Student: Take a through-silicon via whose radius grows linearly from a₁ at one end to a₂ at the other, over a length L. Why can't I put the average of the two radii into the resistance formula for a cylinder?

Lecturer: Because the slices of the via are in series, and the resistance of a slice goes as the inverse square of its radius a. The quantity to average is 1/a², not a. We shall find that a slender cone of resistivity ρ has the DC resistance ρL/(πa₁a₂), so that the radius to use is the geometric mean √(a₁a₂). We shall also find what "slender" has to mean, by enclosing the resistance between two bounds.

Student: Then state everything you are going to assume, so that I can hold you to it.

Lecturer: First the geometry. Use cylindrical coordinates, with r the distance from the axis and z the distance along it. Put the narrow end at z = 0, so that 0 < a₁ ≤ a₂. The metal fills the region 0 ≤ z ≤ L, r ≤ a(z), where

a(z) = a₁ + kz,   k = (a₂ − a₁)/L.   (1)

The slope k is the tangent of the angle between the wall and the axis. There are four physical premises.

Premise 1. The metal is homogeneous, isotropic and at a uniform temperature, and it obeys the local form of Ohm's law, J = −∇V/ρ. Here J is the current density, V is the potential and ρ is a constant.

Premise 2. The current is steady. Conservation of charge then gives ∇·J = 0.

Premise 3. The side wall is lined with an insulator, so that J·n = 0 there, n being the outward unit normal.

Premise 4. Each end face is an equipotential, with V = U on the face z = 0 and V = 0 on the face z = L. We take U > 0.

The current I counts as positive towards increasing z, and the resistance is defined by R = U/I. All fields are taken to be square integrable and regular enough for the divergence theorem.

Student: So R contains nothing from the pads or the contacts. But you have chosen to feed the current in at the narrow end. Would feeding it in at the wide end change the answer?

Lecturer: R is the resistance of the metal between the two faces, and the direction makes no difference to it. All four premises are linear, so reversing U reverses V, J and I and leaves U/I unchanged.

Student: You also speak of "the" current, although the cross-section changes along the via.

Lecturer: Apply the divergence theorem to the metal between any two planes of constant z. By Premise 2 the total outward flux of J is zero, and by Premise 3 none of it passes through the wall. What enters through one plane therefore leaves through the other, and the same current I crosses every section.

Now I make one approximation, which I shall call the slice model. I replace the true potential by a function V₀(z) that is constant over each section, has the end values of Premise 4, and drives the same current I₀ through every section. The current density is then axial and uniform over a section of area πa², and Ohm's law reads

−dV₀/dz = ρI₀/(πa²).   (2)

A slice of thickness dz thus has the resistance ρ dz/(πa²). To add up the slices from 0 to z, call the integration variable s and substitute a = a₁ + ks, da = k ds:

∫₀ᶻ ds/a(s)² = (1/k)[1/a₁ − 1/a(z)] = [a(z) − a₁]/[k a₁ a(z)] = z/[a₁ a(z)].   (3)

The last step uses a(z) − a₁ = kz.

Student: You divided by k, which is zero for a cylinder.

Lecturer: For k = 0 the integrand is the constant 1/a₁² and the integral is z/a₁². The last form in (3) gives that value, so it covers both cases. Now integrate (2) over the whole length, where V₀ falls by U and the radius reaches a₂. This gives U = ρI₀L/(πa₁a₂), and the resistance of the slice model, R₀ = U/I₀, is

R₀ = ρL/(πa₁a₂).   (4)

Integrating (2) as far as z instead, and eliminating I₀ by means of (4), gives its potential:

V₀(z) = U[1 − a₂z/(L a(z))].   (5)

Student: I don't accept that as a solution. Your current runs parallel to the axis, but the wall is slanted. The current must be passing through the insulator.

Lecturer: The objection is correct, and we can make it quantitative. The wall is the surface r − a(z) = 0. Its outward normal points along the gradient of r − a(z), which has radial component 1 and axial component −k. Premise 3 therefore says

J_r = kJ_z at r = a(z),   (6)

where J_r and J_z are the radial and axial components of J. The slice model has J_r = 0 and J_z > 0, so it violates (6) whenever k > 0. It violates Premise 2 as well, because the divergence of its current density is the z derivative of I₀/(πa²), which is −2kI₀/(πa³). The model conserves the total current through the sections, but it does not conserve charge point by point.

Student: Then (4) comes from a field that breaks two of your four premises. Why should it say anything about R?

Lecturer: Because the dissipated power can be used to compare a trial field with the true one, without our knowing the true one. We need one identity. Call a vector field K admissible if ∇·K = 0 in the metal and K·n = 0 on the wall. By the argument we used for the current, an admissible field has the same flux Φ through every section. Let f be a function with a constant value f₁ on the face z = 0 and a constant value f₂ on the face z = L. Since K has no divergence, ∇·(fK) = K·∇f. Integrate this over the metal, with volume element dτ, and use the divergence theorem. The wall contributes nothing. The face z = L contributes f₂Φ. The face z = 0, whose outward normal points towards decreasing z, contributes −f₁Φ. Hence

∫ K·∇f dτ = Φ(f₂ − f₁).   (7)

The true current density is admissible, with Φ = I. Taking K = J and f = V gives ∫ J·∇V dτ = −IU. With Ohm's law this can be written in two ways:

ρ ∫ |J|² dτ = I²R,   (1/ρ) ∫ |∇V|² dτ = U²/R.   (8)

Both are the dissipated power UI.

Student: Those still contain the fields you don't know. Where does V₀ come in?

Lecturer: Write V₀ = V + w. Because V₀ and V have the same values on the end faces, the difference w vanishes on both. Take K = J and f = w in (7). The right side is zero, so ∫ J·∇w dτ = 0, and by Ohm's law ∫ ∇V·∇w dτ = 0. When we expand |∇V + ∇w|², the cross term therefore integrates to zero, and (8) gives

(1/ρ) ∫ |∇V₀|² dτ = U²/R + (1/ρ) ∫ |∇w|² dτ.   (9)

Student: Wait. You have just agreed that the current of the slice model is not admissible, and now you use (7) with it.

Lecturer: In that step the admissible field is the true J. The slice model enters through the function f, and the one thing (7) asks of f at the boundary is that it be constant on each end face. No wall condition is imposed on it.

The left side of (9) can be evaluated. Insert (2), with dτ = πa² dz, and use (3):

(1/ρ) ∫₀ᴸ [ρI₀/(πa²)]² πa² dz = I₀² ρL/(πa₁a₂) = I₀²R₀ = U²/R₀.

The last term of (9) is the integral of a square and cannot be negative. So U²/R₀ ≥ U²/R, which means

R ≥ R₀.   (10)

Equality would require ∇w = 0 throughout the metal. Since w vanishes on the end faces, V would then equal V₀, and we have seen that V₀ violates (6) for k > 0. For a tapered via the inequality is therefore strict: the slice model underestimates the resistance.

Student: That makes matters worse. For all that (10) says, R could be ten times R₀.

Lecturer: To exclude that we need an upper bound, and we get it from a trial current instead of a trial potential. Let G be any admissible field that carries the true current I, and write G = J + D. The difference D is admissible too, and its flux is zero. Take K = D and f = V in (7). The right side again vanishes, so ∫ D·∇V dτ = 0, and by Ohm's law ∫ D·J dτ = 0. Expanding |J + D|² and using (8) gives

ρ ∫ |G|² dτ = I²R + ρ ∫ |D|² dτ ≥ I²R.   (11)

No admissible way of carrying the current I through the via dissipates less than the true one.

Student: But you need a G that has no divergence and also follows the wall. The slice model failed on both counts.

Lecturer: Then we repair it. Keep its uniform axial component, G_z = I/(πa²), and let the condition of zero divergence determine a radial component. For a field with axial symmetry and no azimuthal component that condition is

(1/r) ∂(rG_r)/∂r = −∂G_z/∂z = 2kI/(πa³).

Multiply by r and integrate outward from the axis, where G_r must stay finite. This gives rG_r = kIr²/(πa³), so the trial field is

G_z = I/(πa²),   G_r = kIr/(πa³).   (12)

Student: You have used up your freedom on the divergence. There is nothing left to adjust for the wall.

Lecturer: Nothing needs adjusting. At r = a(z), equation (12) gives G_r = kI/(πa²) = kG_z, which is condition (6). The flux through every section is πa²G_z = I. So G is admissible and carries the right current.

Its square is |G|² = [I/(πa²)]²(1 + k²r²/a²). Integrate first over a section, using

∫₀ᵃ (1 + k²r²/a²) 2πr dr = πa²(1 + k²/2).

The factor 1 + k²/2 is the same for every section, because the slope of a cone is constant. The remaining integral over z is once more (3):

ρ ∫ |G|² dτ = I²(1 + k²/2) ∫₀ᴸ ρ dz/(πa²) = I²R₀(1 + k²/2).

Put this into (11), divide by I², and combine the outcome with (10):

R₀ ≤ R ≤ R₀(1 + k²/2).   (13)

Student: If G conserves charge and follows the wall, why isn't it the true current, and the upper bound the true resistance?

Lecturer: Because Premise 1 makes the true current density a constant times a gradient, and a gradient has no curl. The azimuthal component of the curl of G is

∂G_r/∂z − ∂G_z/∂r = −3k²Ir/(πa⁴),

which differs from zero off the axis when k > 0. Hence D is not zero, and the upper inequality is strict too. The slice model has a potential but violates the conditions on the current, while G meets those conditions but has no potential. For k = 0 both defects disappear, the two bounds coincide, and we recover the cylinder, R = ρL/(πa₁²).

Student: The sideways current in (12) is of first order in k. I would have expected an error of first order in the resistance.

Lecturer: The radial component is kr/a times the axial one, but the two are perpendicular, so they enter the power through the sum of their squares. The radial part adds the fraction k²r²/a², and the mean of r²/a² over a disc is 1/2. That is the origin of the term k²/2. Rearranged, (13) says

0 ≤ (R − R₀)/R₀ ≤ k²/2 = (a₂ − a₁)²/(2L²).   (14)

This is the meaning of "slender": the difference of the end radii must be small compared with the length. If you want R to exceed R₀ by no more than a fraction ε, it is sufficient that k ≤ √(2ε).

Student: Then the formula is useless for a strongly tapered via, where one end is several times as wide as the other.

Lecturer: That does not follow, because the ratio of the radii and the slope of the wall are different quantities. From (1), k = (a₂/L)(1 − a₁/a₂), which is less than a₂/L whatever the ratio. Nowhere did we expand in a₂/a₁ − 1. Hold both radii fixed, at any ratio, and let L grow: k tends to zero, and (14) forces R/R₀ to tend to 1.

Now define the effective radius a_eff as the radius of the cylinder with the same length, resistivity and resistance, so that R = ρL/(πa_eff²). Substituting this and (4) into (13), and taking reciprocals and square roots, gives

√(a₁a₂)/√(1 + k²/2) ≤ a_eff ≤ √(a₁a₂).   (15)

Under Premises 1 to 4, then, a slender conical via has R ≈ ρL/(πa₁a₂) and a_eff ≈ √(a₁a₂), with the errors bounded by (14) and (15).

Student: I still want to know how badly my average does. And if you dislike the average radius, I could take the cylinder that contains the same volume of metal.

Lecturer: Call the average radius a_A = (a₁ + a₂)/2. The volume of the cone is π ∫₀ᴸ a² dz = πL(a₁² + a₁a₂ + a₂²)/3, so your second cylinder has a radius a_V given by a_V² = (a₁² + a₁a₂ + a₂²)/3. Subtracting a₁a₂ from each square gives

a_A² = a₁a₂ + (a₂ − a₁)²/4,   a_V² = a₁a₂ + (a₂ − a₁)²/3.   (16)

For unequal ends both radii exceed the geometric mean, and a_V is the larger. The corresponding cylinder resistances, R_A = ρL/(πa_A²) and R_V = ρL/(πa_V²), therefore satisfy R_V < R_A < R₀ < R. Both of your estimates lie below a value that is already a lower bound. For the better of the two,

R_A/R₀ = 4a₁a₂/(a₁ + a₂)² = 1 − [(a₂ − a₁)/(a₂ + a₁)]².   (17)

This shortfall is fixed by the ratio of the radii and does not contain L. Making the via more slender at fixed radii removes the error of the geometric mean, but it leaves the shortfall (17) as it is.

The plot below shows the two bounds (13) and your two cylinder resistances, all divided by R₀, as the via is lengthened at fixed radii with a₂/a₁ = 4.0. The true resistance lies between the upper two curves, which close in on each other as L/(a₂ − a₁) grows. Your R_A and R_V stay 36 and 43 percent below R₀ at every length.

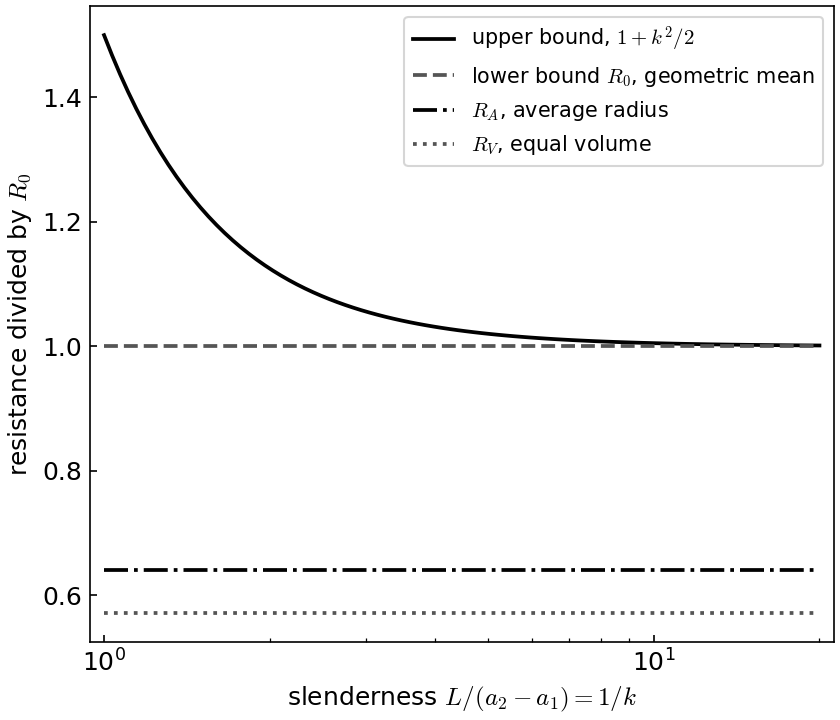

Student: Then may I use the geometric mean for any via with those two end radii, whatever its wall looks like?

Lecturer: No, because (3) used the straight wall of (1). Take two cylinders in series instead, of radii a₁ and a₂ and each of length L/2. Their slices add up to [ρL/(2π)](1/a₁² + 1/a₂²). That exceeds R₀ by [ρL/(2π)](1/a₁ − 1/a₂)², although the length and the end radii are the same. The geometric mean is a consequence of the conical shape.

Student: One thing still looks wrong. If I shrink a₁ towards zero, (4) grows without limit, although the volume of metal stays finite. Isn't that a fault of the slice model?

Lecturer: By (10), R is at least R₀, so under our premises R grows without limit as well. The whole current has to pass through the narrow end, and the resistance per unit length in (2) is largest there. You can see the concentration by asking where the slice model has dropped half of the voltage. Setting V₀ = U/2 in (5) gives 2a₂z = La₁ + (a₂ − a₁)z. The solution is

z_half = La₁/(a₁ + a₂).   (18)

For a₁ < a₂ this point lies in the narrow half of the via, and it approaches the narrow face as a₁/a₂ tends to zero. Differentiating (4) at fixed L gives a related result: ∂R₀/∂a₁ = −R₀/a₁ and ∂R₀/∂a₂ = −R₀/a₂. A small change of radius at the narrow end thus alters R₀ by a₂/a₁ times as much as the same change at the wide end.

Student: Then show me a strongly tapered case in which the bounds are close enough to settle the matter.

Lecturer: Take a model of a solid copper via in the package of a CMOS image sensor. Let its length be L = 120 µm and its end radii a₁ = 8 µm and a₂ = 32 µm. For the fill we assume the round resistivity ρ = 2 × 10⁻⁸ Ω m, so the resistances that follow are those of this model.

The ratio of the radii is 4.0, yet the slope is k = 0.20, which puts the wall at 11.3 degrees to the axis. The geometric mean of the radii is 16 µm, and (4) gives

R₀ = 2.98 mΩ.

The fraction k²/2 is 2.0 percent, so by (13)

2.98 mΩ < R < 3.04 mΩ.

By (15) the effective radius lies between 15.8 µm and 16 µm. By (18), half of R₀ is accumulated within 24 µm of the narrow face, which is 20 percent of the length.

Student: And my two cylinders?

Lecturer: The cylinder of equal volume has the radius 21.2 µm and the resistance 1.71 mΩ. The cylinder of average radius, 20 µm, has 1.91 mΩ, which is 36 percent below R₀. That shortfall is 18 times the whole width of the interval that contains R. The geometric mean gives 2.98 mΩ, and the resistance of the model via exceeds this by less than 2.0 percent.